# The largest natural geminal occupation

## Conventions

I take $N$ electrons in $r$ orthonormal spin orbitals, with $N$ and $r$ even and $2\le N\le r$, and I write $n=N/2$ and $M=r/2$. The operators $a_i^\dagger$ and $a_i$ obey the fermion anticommutation rules, $\hat n_i=a_i^\dagger a_i$, and $\hat N=\sum_i\hat n_i$. For a normalised $N$-electron state $\Psi$ I define the two-electron reduced density matrix (2-RDM) by

$$\Gamma_{ij,i'j'}=\langle\Psi|a_{i'}^\dagger a_{j'}^\dagger a_j a_i|\Psi\rangle ,\qquad i<j,\quad i'<j'.$$

A geminal is a two-electron state with coefficients $g_{ij}=-g_{ji}$, normalised by $\sum_{i<j}|g_{ij}|^2=1$. The eigenvectors of $\Gamma$ are the natural geminals, and its eigenvalues are their occupations. I call the largest occupation $\lambda_{\max}$. The result I am building is the Yang–Sasaki–Coleman bound

$$\lambda_{\max}\le\Lambda\equiv\frac N2\left(1-\frac{N-2}{r}\right)=\frac{n(M-n+1)}{M}.\tag{1}$$

## Problem 1. Occupations as expectation values

*Find the trace of $\Gamma$, express $\lambda_{\max}$ through an operator that removes one geminal, and find the occupations of a Slater determinant.*

**Solution.** The matrix $\Gamma$ is the Gram matrix of the vectors $a_ja_i\Psi$, so it is Hermitian and has no negative eigenvalue. Its trace is

$$\operatorname{Tr}\Gamma=\sum_{i<j}\langle\hat n_i\hat n_j\rangle=\tfrac12\langle\hat N^2-\hat N\rangle=\frac{N(N-1)}2 .$$

To a geminal $g$ I attach the creation operator $B^\dagger=\sum_{i<j}g_{ij}a_i^\dagger a_j^\dagger$. Inserting the definition of $\Gamma$ gives

$$\langle g|\Gamma|g\rangle=\langle\Psi|B^\dagger B|\Psi\rangle=\|B\Psi\|^2 .\tag{2}$$

By the Rayleigh principle, $\lambda_{\max}$ is the maximum of (2) over $g$. It therefore suffices to bound the eigenvalues of $B^\dagger B$ on the $N$-electron space by a number independent of $g$.

A unitary change of spin orbitals transforms $\Gamma$ unitarily, so for a determinant I may use a basis that contains its occupied orbitals. The vectors $a_ja_i\Psi$ with both orbitals occupied are then orthonormal, and the others vanish. A determinant thus has $N(N-1)/2$ occupations equal to 1, with any remaining ones equal to 0, and $\lambda_{\max}=1$.

## Problem 2. Reduction to pairs on levels

*Bring $B$ to canonical form and split $B^\dagger B$ into blocks in which no fermion signs appear.*

**Solution.** I use Youla's theorem: a complex antisymmetric matrix of even order can be brought, by $g\to UgU^{T}$ with $U$ unitary, to a direct sum of antisymmetric $2\times2$ blocks whose upper entries are real and non-negative. This transformation is a change of spin orbitals. It groups them into $M$ couples $(k,\bar k)$, which I call levels, and it gives

$$B^\dagger=\sum_{k=1}^M c_k\,b_k^\dagger,\qquad b_k^\dagger=a_k^\dagger a_{\bar k}^\dagger,\qquad c_k\ge0,\qquad\sum_k c_k^2=1 .$$

Pair operators of different levels commute, because each contains two fermion operators. Both $b_k$ and $b_k^\dagger$ give zero when level $k$ holds one electron. Hence $B^\dagger B$ leaves the unpaired electrons where they are, and it has one block for each arrangement of them.

Since $N$ is even, the number of singly occupied levels is even, and I call it $2s$. The block then contains

$$m=M-2s\ \text{ open levels},\qquad p=n-s\ \text{ pairs},$$

with $0\le p\le m$. For $p=0$ the operator $B$ vanishes on the block, so I assume $p\ge1$ from here on.

I label a basis state by the set $S$ of its $p$ full levels, and I build it by applying $\prod_{k\in S}b_k^\dagger$ to the state of the unpaired electrons. Then $b_k$ removes $k$ from $S$ with coefficient $+1$. For a normalised state of the block with amplitudes $\psi(S)$,

$$\|B\psi\|^2=\sum_T\Big|\sum_{k\notin T}c_k\,\psi(T\cup k)\Big|^2 .\tag{3}$$

Here $T$ runs over the sets of $p-1$ open levels. The inner sum runs over the $m-p+1$ open levels outside $T$.

## Problem 3. Two estimates

*Define*

$$C=\sum_{k\ \mathrm{open}}c_k^2\le1,\qquad X_S=\sum_{k\in S}c_k^2,\qquad X=\sum_S X_S\,|\psi(S)|^2 .$$

*Bound (3) in two ways, once by an expression that rises with $X$ and once by an expression that does not.*

**Solution.** I apply the Cauchy–Schwarz inequality to the inner sum of (3), splitting its terms into factors in two different ways.

First I take the factors to be $1$ and $c_k\psi(T\cup k)$:

$$\Big|\sum_{k\notin T}c_k\psi(T\cup k)\Big|^2\le(m-p+1)\sum_{k\notin T}c_k^2\,|\psi(T\cup k)|^2 .$$

Summing over $T$ and $k\notin T$ is the same as summing over $S=T\cup k$ and $k\in S$. The sum over $k\in S$ produces $X_S$, and I obtain

$$\|B\psi\|^2\le(m-p+1)\,X .\tag{4}$$

Next I take the factors to be $c_k$ and $\psi(T\cup k)$:

$$\Big|\sum_{k\notin T}c_k\psi(T\cup k)\Big|^2\le\Big(\sum_{l\notin T}c_l^2\Big)\sum_{k\notin T}|\psi(T\cup k)|^2 .$$

For $T=S\setminus k$ the bracket equals $C-X_S+c_k^2$. After the same reordering of the sums, the coefficient of $|\psi(S)|^2$ is

$$\sum_{k\in S}\big(C-X_S+c_k^2\big)=pC-(p-1)X_S ,$$

so that

$$\|B\psi\|^2\le pC-(p-1)\,X .\tag{5}$$

## Problem 4. The bound

*Eliminate $X$, compare the blocks, and prove (1).*

**Solution.** I multiply (4) by $p-1$ and (5) by $m-p+1$. Both weights are non-negative, and their sum is $m$. On adding the two inequalities the terms in $X$ cancel, which leaves

$$\|B\psi\|^2\le\frac{p(m-p+1)}{m}\,C\le\frac{p(m-p+1)}{m}\equiv f .\tag{6}$$

The number $f$ depends on the block through $s$, and it does not depend on the geminal. To compare blocks I set

$$u=p=n-s,\qquad w=m-p+1=M-n+1-s .$$

Both are at least 1, and $m=u+w-1$. Therefore

$$\frac1f=\frac{u+w-1}{uw}=1-\Big(1-\frac1u\Big)\Big(1-\frac1w\Big).$$

Lowering $s$ raises both $u$ and $w$, and with them the two non-negative brackets. This lowers $1/f$, so $f$ is greatest at $s=0$, where $p=n$, $m=M$ and $f=\Lambda$.

Every eigenvalue of every block is thus at most $\Lambda$. By (2), $\langle g|\Gamma|g\rangle\le\Lambda$ for all $g$ and $\Psi$, which proves (1). The premises were fermion statistics, a fixed even $N$ and a finite even $r$; no Hamiltonian entered. Since $\langle g|\Gamma|g\rangle$ is linear in $\Gamma$, the bound also holds for statistical mixtures of $N$-electron states.

## Problem 5. A state that reaches the bound

*An antisymmetrised geminal power (AGP) is a state proportional to $(B^\dagger)^n|0\rangle$, where $|0\rangle$ is the vacuum. It is called extreme when all $c_k=1/\sqrt M$. Show that the extreme AGP reaches (1), and find its whole 2-RDM spectrum for $M\ge2$.*

**Solution.** I write $P^\dagger=\sum_k b_k^\dagger$, so that $B=P/\sqrt M$. From $b_kb_k^\dagger=(1-\hat n_k)(1-\hat n_{\bar k})$ and $b_k^\dagger b_k=\hat n_k\hat n_{\bar k}$ I get $[b_k,b_k^\dagger]=1-\hat n_k-\hat n_{\bar k}$. Summing over levels gives

$$[P,P^\dagger]=M-\hat N .\tag{7}$$

Now I move $P$ through the $n$ factors of $(P^\dagger)^n$. The commutator that has $j$ factors to its right acts on $2j$ electrons, so

$$P(P^\dagger)^n|0\rangle=\sum_{j=0}^{n-1}(M-2j)\,(P^\dagger)^{n-1}|0\rangle=n(M-n+1)\,(P^\dagger)^{n-1}|0\rangle .$$

Applying $P^\dagger/M$ shows that the extreme AGP is an eigenstate of $B^\dagger B$ with eigenvalue $\Lambda$. Together with Problem 4 this gives $\lambda_{\max}=\Lambda$, so the bound cannot be lowered.

For the rest of the spectrum I expand the power. Each set of $n$ levels occurs $n!$ times, and the normalised state is

$$\Psi_{\rm AGP}=\binom Mn^{-1/2}\sum_{|S|=n}|S\rangle .$$

The elements of $\Gamma$ now follow by counting sets. If $i$ and $j$ lie in different levels, $a_ja_i\Psi_{\rm AGP}$ has the partners of $i$ and $j$ unpaired, which makes it orthogonal to every other vector in the Gram matrix. Its squared norm, the probability that both levels are full, is therefore an eigenvalue:

$$\lambda'=\binom{M-2}{n-2}\Big/\binom Mn=\frac{n(n-1)}{M(M-1)} .\tag{8}$$

What remains is the $M\times M$ block $\langle b_l^\dagger b_k\rangle$. Its diagonal elements are $n/M$, the probability that a given level is full. An off-diagonal element counts the sets that contain $k$ and lack $l$:

$$\eta=\binom{M-2}{n-1}\Big/\binom Mn=\frac{n(M-n)}{M(M-1)} .\tag{9}$$

The uniform vector has eigenvalue $n/M+(M-1)\eta=\Lambda$. The $M-1$ vectors orthogonal to it have eigenvalue $n/M-\eta$, which equals $\lambda'$ again. Of the $M(2M-1)$ natural geminals, one has occupation $\Lambda$ and all the others have $\lambda'$. Their sum reproduces the trace of Problem 1:

$$\Lambda+(2M+1)(M-1)\lambda'=n(2n-1).$$

The excess over the determinant value is

$$\Lambda-1=\frac{(n-1)(M-n)}{M}.$$

It vanishes for $N=2$ and for $N=r$, and it is positive for $4\le N\le r-2$.

## Problem 6. An eigenvalue of order $N$

*Let the levels be sites of a chain with fixed spacing, and let $M\to\infty$ at fixed filling $\nu=n/M$, with $0<\nu<1$. Following Yang, define off-diagonal long-range order of the 2-RDM by a positive limit of $\lambda_{\max}/N$. Test the determinant and the extreme AGP, and show that such an eigenvalue requires matrix elements of unbounded range.*

**Solution.** A determinant has $\lambda_{\max}/N=1/N\to0$, so it has no such order. For the extreme AGP, (1) and (9) give

$$\frac{\Lambda}{N}\to\frac{1-\nu}{2},\qquad \langle b_l^\dagger b_k\rangle=\eta\to\nu(1-\nu)\quad(k\ne l).$$

The amplitude for moving a pair from $k$ to $l$ stays finite however far apart the sites are. By (1), no state at this filling has a larger limit of $\lambda_{\max}/N$.

For a general state I use Gershgorin's theorem, by which some row of $\Gamma$ has a sum of absolute values of at least $\lambda_{\max}$. Each element has modulus at most 1, because the vectors $a_ja_i\Psi$ have norm at most 1.

I fix a distance $D$ and call the pair $i'j'$ near to $ij$ if each of its orbitals lies within $D$ of $i$ or of $j$. The number of near pairs is at most some $K(D)$ that does not grow with $M$. In the row just selected, the elements belonging to the remaining pairs then have absolute values summing to at least $\lambda_{\max}-K(D)$. If $\lambda_{\max}$ is of order $N$, this sum diverges for every fixed $D$, so the off-diagonal elements cannot be confined to any finite range.

## Problem 7. Unequal amplitudes on five levels

*Take $N=4$ and $M=5$, so that $\Lambda=8/5$. Give one level the weight $c_1^2=t$, with $0\le t\le1$, and each of the other four the weight $(1-t)/4$. Find the greatest value $\beta(t)$ of $\langle g|\Gamma|g\rangle$ over all four-electron states.*

**Solution.** By (2), I need the largest eigenvalue of $B^\dagger B$. Blocks with $s=1$ have $p=1$ and contribute at most 1 by (6), while those with $s=2$ contribute 0.

In the block $s=0$, the nonzero eigenvalues of $B^\dagger B$ on two-pair states are those of $BB^\dagger$ on one-pair states. Since $B^\dagger|k\rangle=\sum_{l\ne k}c_l|\{k,l\}\rangle$, this $5\times5$ matrix has diagonal elements $1-c_k^2$ and off-diagonal elements $c_kc_l$.

Vectors on the four equivalent levels whose components sum to zero have eigenvalue $(1+t)/2\le1$. On level 1 and the normalised uniform combination of the other four, the matrix is

$$\begin{pmatrix}1-t&\sqrt{t(1-t)}\\ \sqrt{t(1-t)}&(3-t)/2\end{pmatrix}.$$

Its larger eigenvalue is at least $(3-t)/2\ge1$, so it is the one I want:

$$\beta(t)=\tfrac14\Big[5-3t+\sqrt{1+18t-15t^2}\Big].$$

The inequality $\beta\le8/5$ is equivalent to $\sqrt{1+18t-15t^2}\le\tfrac75+3t$. The difference of the squares is

$$\big(\tfrac75+3t\big)^2-\big(1+18t-15t^2\big)=24\big(t-\tfrac15\big)^2 .$$

Within this family the bound is therefore reached at $t=1/5$, where all amplitudes are equal, and nowhere else. At $t=0$, $1/5$, $4/5$ and $1$, I find $\beta$ = 1.50, 1.60, 1.25 and 1.

The curve $\beta(t)$ touches the bound $\Lambda$ = 1.60 at $t=1/5$ and falls to the determinant value 1 at $t=1$, where the geminal occupies a single level. I plot it against the weight $t$ for $N=4$ and $M=5$, together with the eigenvalue $(1+t)/2$ of the vectors whose components sum to zero, which never exceeds 1.

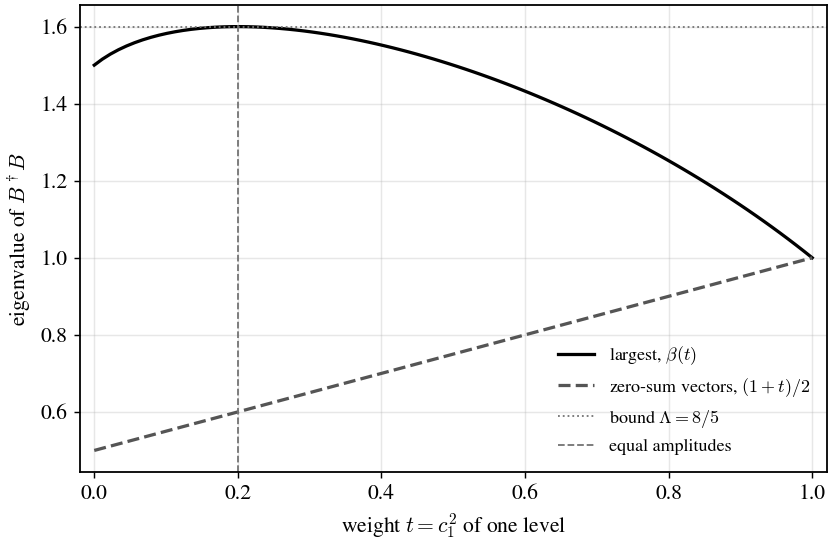

## Problem 8. Four electrons in a degenerate d shell

*Take $N$ = 4 electrons in the $r$ = 10 spin orbitals of a d shell, with the common orbital energy set to zero. Let $d_{k\sigma}^\dagger$ create an electron with magnetic quantum number $k$ and spin $\sigma$, in the Condon–Shortley phase convention. The pairing model is*

$$H=-G\,P^\dagger P,\qquad P^\dagger=\sum_{k=-2}^{2}(-1)^k\,d_{k\uparrow}^\dagger d_{-k\downarrow}^\dagger ,$$

*with an assumed strength $G$ = 0.25 eV. Find the ground state, the spectrum, the correlation energy and the natural occupations of this model.*

**Solution.** I identify $a_k^\dagger=(-1)^kd_{k\uparrow}^\dagger$ and $a_{\bar k}^\dagger=d_{-k\downarrow}^\dagger$. Then $P^\dagger$ is the operator of Problem 5 with $M=5$, and $n=2$. The coefficients $(-1)^k/\sqrt5$ of its geminal $g$ are the Clebsch–Gordan coefficients that couple two d orbitals to $L=0$. They are symmetric under $k\to-k$, so the spin part is a singlet and $g$ is a ${}^1S$ pair.

**Ground state.** By (2) and (1), every four-electron state obeys

$$\langle H\rangle=-GM\,\langle g|\Gamma|g\rangle\ge-GM\Lambda=-8G .$$

The extreme AGP, proportional to $(P^\dagger)^2|0\rangle$, attains this value and is a ground state.

**Spectrum.** The four-electron space has dimension $\binom{10}{4}$ = 210, and the two-electron space has dimension $\binom{10}{2}$ = 45. The nonzero eigenvalues of $P^\dagger P$ on the first are those of $PP^\dagger$ on the second. There (7) gives $PP^\dagger=P^\dagger P+M-2$, and $P^\dagger P$ is $M$ times the projector onto $g$. The eigenvalues are thus $2M-2=8$ on $g$ and $M-2=3$ on its orthogonal complement. The remaining four-electron eigenvalues are zero.

| Energy | Value in eV | Degeneracy |
|---|---|---|
| $-8G$ | −2 | 1 |
| $-3G$ | −0.750 | 44 |
| $0$ | 0 | 165 |

The ground state is nondegenerate, and the gap above it is $5G$ = 1.25 eV.

**Correlation energy.** I measure it from the lowest energy of a four-electron determinant. Regarded as an antisymmetric $r\times r$ matrix, $g$ satisfies $gg^\dagger=\mathbb 1/M$ in the canonical basis, and hence in every orthonormal basis. Using Problem 1 in the determinant's own orbitals, I find

$$\langle g|\Gamma|g\rangle=\sum_{i<j\ \mathrm{occ}}|g_{ij}|^2\le\frac12\sum_{i\ \mathrm{occ}}\ \sum_{j=1}^{r}|g_{ij}|^2=\frac nM .$$

A determinant with two full levels gives equality, so the lowest determinant energy is $-nG=-2G$. The correlation energy of the model is $-8G+2G=-6G$ = −1.50 eV.

**Natural occupations.** Moving one electron to a different spin orbital either annihilates a term of $\Psi_{\rm AGP}$ or leaves two levels singly occupied. The one-electron density matrix is therefore diagonal, with all elements equal to $n/M$. The geminal occupations follow from (1) and (8).

| Quantity | Lowest determinant | Ground state |
|---|---|---|
| Spin-orbital occupations | 1 (four times), 0 (six times) | 0.400 (ten times) |
| Largest geminal occupation | 1 | 1.60 |
| Other nonzero geminal occupations | 1 (five times) | 0.100 (44 times) |
| $\langle g\vert\Gamma\vert g\rangle$ for the ${}^1S$ pair | 0.400 | 1.60 |
| Energy in eV | −0.500 | −2 |

In both columns the geminal occupations sum to $N(N-1)/2=6$. In the ground state the ${}^1S$ pair is the leading natural geminal and carries 26.7 % of this trace. Its occupation, $\Lambda$ = 1.60, is the largest that any state of four electrons in ten spin orbitals can give to any geminal.